# Core-polarisation quantum defect of non-penetrating Rydberg states

## 1. Premises and conventions

Atomic units are used: $\hbar=m_e=e=4\pi\varepsilon_0=1$. Energies are in hartree and lengths in bohr. The derivation rests on these premises.

1. One outer electron at $\mathbf r$ moves around a core made of a fixed nucleus of charge $Z_N$ and $N$ electrons at $\mathbf r_i$. The net core charge is $Z=Z_N-N>0$.
2. The outer electron does not penetrate the core: $r>r_i$ for every core electron. Exchange with the core is left out, as are spin and relativistic terms.
3. The ground state $|0\rangle$ of the core is nondegenerate and spherically symmetric. Its excited states $|c\rangle$, including the continuum, lie at energies $\Delta_c>0$ above it.
4. The coupling between core and outer electron is treated to second order, with dipole and quadrupole terms kept.
5. The orbital quantum number of the outer electron satisfies $l\ge 2$.

The quantum defect $\mu$ is defined by

$$E=-\frac{Z^2}{2(n-\mu)^2}. \tag{1}$$

## 2. Coupling between the core and the outer electron

The potential energy of the outer electron is $-Z_N/r+\sum_i|\mathbf r-\mathbf r_i|^{-1}$. For $r>r_i$ the Legendre expansion gives

$$\frac{1}{|\mathbf r-\mathbf r_i|}=\sum_{k=0}^{\infty}\frac{r_i^k}{r^{k+1}}P_k(\hat{\mathbf r}\cdot\hat{\mathbf r}_i).$$

The $k=0$ terms add up to $N/r$ and combine with the nuclear attraction to give $-Z/r$. The outer electron therefore has the zeroth-order Hamiltonian

$$h=-\tfrac12\nabla^2-\frac Zr,\qquad h\psi=E_n\psi,\qquad E_n=-\frac{Z^2}{2n^2}.$$

The dipole and quadrupole terms form the coupling

$$V=\mathbf F(\mathbf r)\cdot\mathbf D+\frac{Q(\hat{\mathbf r})}{r^3},$$

with

$$\mathbf F=\frac{\mathbf r}{r^3},\qquad \mathbf D=\sum_i\mathbf r_i,\qquad Q(\hat{\mathbf r})=\sum_i r_i^2P_2(\hat{\mathbf r}\cdot\hat{\mathbf r}_i).$$

Spherical symmetry makes $\langle0|\mathbf D|0\rangle$ and $\langle0|Q|0\rangle$ vanish, so the first-order energy is zero.

Write $V_{c0}(\mathbf r)=\langle c|V|0\rangle$ and $K=h-E_n$. The second-order energy is

$$\Delta E=-\sum_{c\ne0}\left\langle\psi\left|V_{c0}^{*}\,\frac{1}{\Delta_c+K}\,V_{c0}\right|\psi\right\rangle. \tag{2}$$

After the sum over the core states, the operator between the two functions $\psi$ is invariant under rotations of the outer electron. It conserves $l$ and its projection. The degenerate states of one hydrogenic level are thus not mixed, and each $\psi_{nlm}$ can be treated separately.

The denominator obeys the identity

$$\frac1{\Delta_c+K}=\frac1{\Delta_c}-\frac{K}{\Delta_c^2}+\frac{K^2}{\Delta_c^2(\Delta_c+K)}. \tag{3}$$

As a further premise, the first two terms are kept for the dipole coupling and the first term for the quadrupole coupling. The first term is the adiabatic response of the core. The second is the leading correction for the motion of the outer electron.

## 3. Effective polarisation energy

### Adiabatic terms

Define the static dipole and quadrupole polarisabilities and a third core constant by

$$\alpha_d=2\sum_{c\ne0}\frac{|\langle c|D_z|0\rangle|^2}{\Delta_c},\qquad
\alpha_q=2\sum_{c\ne0}\frac{|\langle c|Q(\hat{\mathbf z})|0\rangle|^2}{\Delta_c},\qquad
\beta=\sum_{c\ne0}\frac{|\langle c|D_z|0\rangle|^2}{\Delta_c^2}.$$

Because the core is isotropic,

$$\sum_{c\ne0}\frac{\langle0|D_i|c\rangle\langle c|D_j|0\rangle}{\Delta_c}=\frac{\alpha_d}{2}\delta_{ij}.$$

With $|\mathbf F|^2=r^{-4}$, the dipole part of the adiabatic energy is $-\tfrac12\alpha_d\langle r^{-4}\rangle$. The corresponding quadrupole sum does not depend on $\hat{\mathbf r}$, so $\hat{\mathbf r}$ may be set to $\hat{\mathbf z}$. Its contribution is $-\tfrac12\alpha_q\langle r^{-6}\rangle$. Dipole and quadrupole operators connect the spherical ground state to core states of different angular momentum, and their cross terms vanish.

### Nonadiabatic dipole term

The second term of (3), inserted in (2), contributes with a positive sign:

$$\Delta E_{\rm na}=\beta\sum_i\langle F_iKF_i\rangle.$$

For a real function $F_i$ of position and an eigenfunction $\psi$ of $h$, the terms with $K$ next to $\psi$ vanish. Hence

$$\langle[F_i,[h,F_i]]\rangle=2\langle F_iKF_i\rangle.$$

The inner commutator is $[h,F_i]=-\tfrac12(\nabla^2F_i)-(\nabla F_i)\cdot\nabla$. Taking the commutator with $F_i$ once more gives $[F_i,[h,F_i]]=|\nabla F_i|^2$. Therefore

$$\sum_i\langle F_iKF_i\rangle=\tfrac12\sum_i\langle|\nabla F_i|^2\rangle.$$

The derivatives are $\partial_jF_i=\delta_{ij}r^{-3}-3x_ix_jr^{-5}$, and the sum of their squares is

$$\sum_{ij}(\partial_jF_i)^2=\frac{3-6+9}{r^6}=\frac6{r^6}.$$

The nonadiabatic energy is thus $+3\beta\langle r^{-6}\rangle$. Adding the three contributions yields

$$\boxed{\Delta E=-\frac{\alpha_d}{2}\langle r^{-4}\rangle-\frac{\alpha_q-6\beta}{2}\langle r^{-6}\rangle.} \tag{4}$$

The averages are taken over hydrogenic functions of charge $Z$. They are extended to $r=0$; section 7 evaluates the part that comes from inside a model core.

## 4. Recursion for the hydrogenic averages

Let $u(r)$ be the normalised real radial function, with $\int_0^\infty u^2\,dr=1$. It satisfies $u''=Wu$, where

$$W=\frac{l(l+1)}{r^2}-\frac{2Z}{r}+\frac{Z^2}{n^2}.$$

Set $P=u^2$. Then $P'=2uu'$ and $P''=2u'^2+2WP$. A further derivative gives

$$P'''=4WP'+2W'P.$$

Multiply by $f=r^{s+1}$ and integrate by parts. Near the origin $P\propto r^{2l+2}$, so all boundary terms vanish there if $s+2l+1>0$. At infinity they vanish through the exponential decay of $u$. What remains is

$$\int_0^\infty\left(f'''-4f'W-2fW'\right)P\,dr=0.$$

Substituting $f$ and $W$, collecting powers of $r$ and dividing by $-4Z^2$ gives the Kramers recursion:

$$\frac{s+1}{n^2}\langle r^s\rangle-\frac{2s+1}{Z}\langle r^{s-1}\rangle+\frac{s}{4Z^2}\left[(2l+1)^2-s^2\right]\langle r^{s-2}\rangle=0. \tag{5}$$

The starting value follows from the Hellmann–Feynman theorem. In the radial Hamiltonian, treat $l$ as a real parameter at a fixed number of radial nodes $n_r$. The energy is $-Z^2/[2(n_r+l+1)^2]$, so

$$\frac{\partial E}{\partial l}=\frac{Z^2}{n^3}=\left(l+\tfrac12\right)\langle r^{-2}\rangle,
\qquad
\langle r^{-2}\rangle=\frac{Z^2}{n^3(l+\frac12)}.$$

Setting $s=-1$ in (5) then gives

$$\langle r^{-3}\rangle=\frac{Z\langle r^{-2}\rangle}{l(l+1)}.$$

For $s=-2$, use $(2l+1)^2-4=4(l-\tfrac12)(l+\tfrac32)$:

$$\langle r^{-4}\rangle=\frac{Z^2}{2(l-\frac12)(l+\frac32)}\left[\frac{3\langle r^{-3}\rangle}{Z}-\frac{\langle r^{-2}\rangle}{n^2}\right].$$

With the abbreviation

$$D_l=(l-\tfrac12)\,l\,(l+\tfrac12)(l+1)(l+\tfrac32),$$

this becomes

$$\langle r^{-4}\rangle=\frac{Z^4\,[3n^2-l(l+1)]}{2n^5D_l}. \tag{6}$$

Two more steps lead to the sixth inverse power. For $s=-3$,

$$\langle r^{-5}\rangle=\frac{Z^2}{3(l-1)(l+2)}\left[\frac{5\langle r^{-4}\rangle}{Z}-\frac{2\langle r^{-3}\rangle}{n^2}\right]
=\frac{Z^5\,[5n^2-3l(l+1)+1]}{2n^5(l-1)(l+2)D_l}.$$

For $s=-4$,

$$\langle r^{-6}\rangle=\frac{Z^2}{4(l-\frac32)(l+\frac52)}\left[\frac{7\langle r^{-5}\rangle}{Z}-\frac{3\langle r^{-4}\rangle}{n^2}\right].$$

Let $L=l(l+1)$, so that $(l-1)(l+2)=L-2$, and let

$$G_l=(l-\tfrac32)(l-1)(l+2)(l+\tfrac52)D_l.$$

The numerator combines as $7(5n^2-3L+1)-3(3n^2-L)(L-2)/n^2$, which gives

$$\langle r^{-6}\rangle=\frac{Z^6\left[35n^4-5n^2(6L-5)+3L(L-2)\right]}{8n^7G_l}. \tag{7}$$

The boundary condition at $s=-4$ requires $l>\tfrac32$, in accordance with premise 5.

## 5. From the energy to the quantum defect

Expanding (1) to first order in $\mu$ gives

$$E=-\frac{Z^2}{2n^2}-\frac{Z^2\mu}{n^3}+O(\mu^2).$$

Comparison with $E=E_n+\Delta E$ yields, to first order in the polarisation energy,

$$\mu=-\frac{n^3}{Z^2}\Delta E.$$

By (4), the defect is a sum $\mu=\mu_4+\mu_6$. Equation (6) gives the dipole part:

$$\boxed{\mu_4=\frac{\alpha_dZ^2\left[3-l(l+1)/n^2\right]}{4(l-\frac12)\,l\,(l+\frac12)(l+1)(l+\frac32)}.} \tag{8}$$

Equation (7) gives the part with the sixth inverse power:

$$\mu_6=\frac{(\alpha_q-6\beta)Z^4}{16G_l}\left[35-\frac{5(6L-5)}{n^2}+\frac{3L(L-2)}{n^4}\right]. \tag{9}$$

Since $l\le n-1$, one has $l(l+1)<n^2$. The bracket in (8) is therefore positive, and so is $\mu_4$ for $\alpha_d>0$. The dipole polarisation lowers the level.

## 6. Large orbital quantum numbers

The limit of (8) depends on how $n$ grows with $l$. If $n\to\infty$ is taken first at fixed $l$, the bracket tends to 3. Since $D_l/l^5\to1$ for large $l$,

$$\mu_4\to\frac{3\alpha_dZ^2}{4l^5}\qquad(n\gg l\gg1). \tag{10}$$

If instead $l$ and $n$ grow together with $l/n\to x$, where $0\le x\le1$, then

$$l^5\mu_4\to\frac{\alpha_dZ^2(3-x^2)}{4}.$$

For circular states, $l=n-1$ and $x=1$, so the leading form is $\alpha_dZ^2/(2l^5)$. The factor $3/4$ in (10) thus belongs to the order of limits stated there.

The two orders of limits lead to separate plateaus, 3/4 for $n\to\infty$ at fixed $l$ and 1/2 for circular states, and both are approached slowly from below. Plotted is $l^5\mu_4/(\alpha_dZ^2)$ from (8), continued smoothly between the integer values of $l$; in this scaling the curves do not depend on $\alpha_d$ or $Z$.

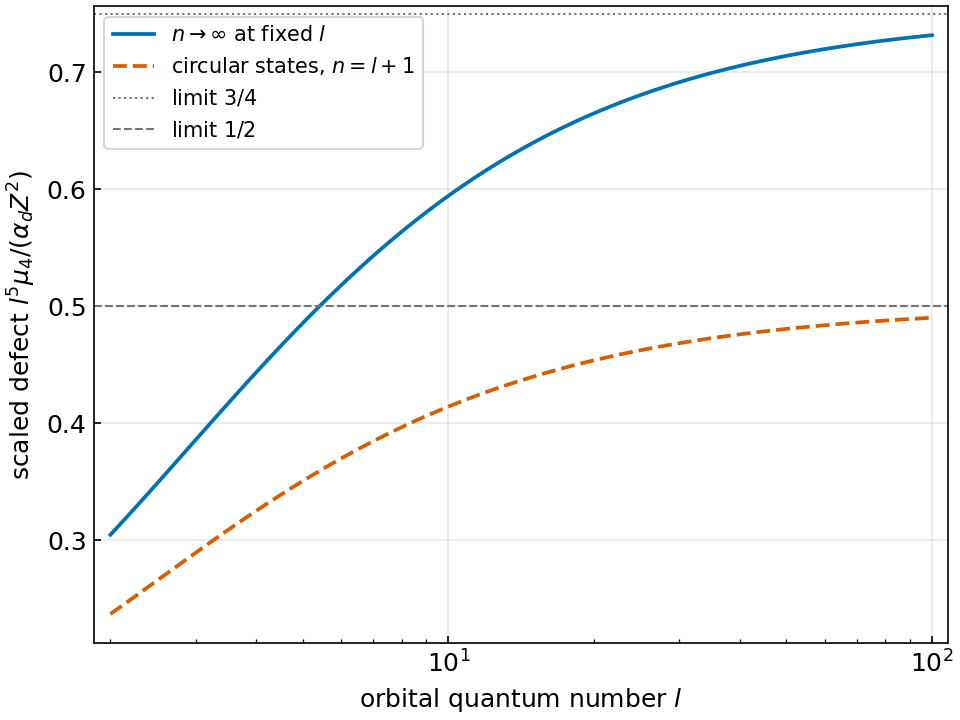

## 7. Illustration: a model of the caesium $ng$ and $nh$ states

Consider a model caesium atom with $Z=1$ and $n=10$, for $l=4$ ($g$) and $l=5$ ($h$). The core constants are assumed parameters: $\alpha_d=$ 15.7, $\alpha_q=$ 90 and $\beta=$ 10, all in atomic units. They give $\alpha_q-6\beta=$ 30. The results below are those of the model.

For the $10g$ state, $D_4=$ 1732.5 and the bracket in (8) is 2.8. For the $10h$ state, the corresponding values are 4826.25 and 2.7. Equations (8) and (9), with the level shift $\Delta E=-\mu/n^3$ converted to wavenumbers through $\Delta E/(hc)$, give:

| Quantity | $10g$ | $10h$ |
|---|---|---|
| $\mu_4$ | 0.00634 | 0.00220 |
| $\mu_6$ | 1.09 × 10⁻⁴ | 1.40 × 10⁻⁵ |
| $\mu=\mu_4+\mu_6$ | 0.00645 | 0.00221 |
| Shift, cm$^{-1}$ | −1.42 | −0.485 |
| $3\alpha_d/(4l^5)$ | 0.0115 | 0.00377 |

The last row lies above $\mu_4$ in both columns. At these values of $l$ and $n$, the full expression (8) is therefore used for the defect.

The non-penetration premise can be tested within the same model. With $\rho=2Zr/n$, the normalised radial density is

$$u^2=\left(\frac{2Z}{n}\right)^3\frac{(n-l-1)!}{2n\,(n+l)!}\,r^2\rho^{2l}e^{-\rho}\left[L_{n-l-1}^{2l+1}(\rho)\right]^2.$$

Let the core have an assumed radius of 4 bohr. The region inside it supplies 0.40 % of $\langle r^{-4}\rangle$ for $10g$ and 0.0043 % for $10h$. For $\langle r^{-6}\rangle$ the shares are 4.2 % and 0.11 %. These are the parts of the averages gathered where the expansion of section 2 does not meet its premise.

Both states start from the same hydrogenic energy, so their separation is the difference of the two shifts. The $10h$ level of the model lies above the $10g$ level by

$$\frac{E_{10h}-E_{10g}}{hc}=\frac{E_{\rm h}}{hc}\,\frac{\mu_{10g}-\mu_{10h}}{n^3},$$

where $E_{\rm h}$ is the hartree energy. The value is **0.931 cm$^{-1}$**.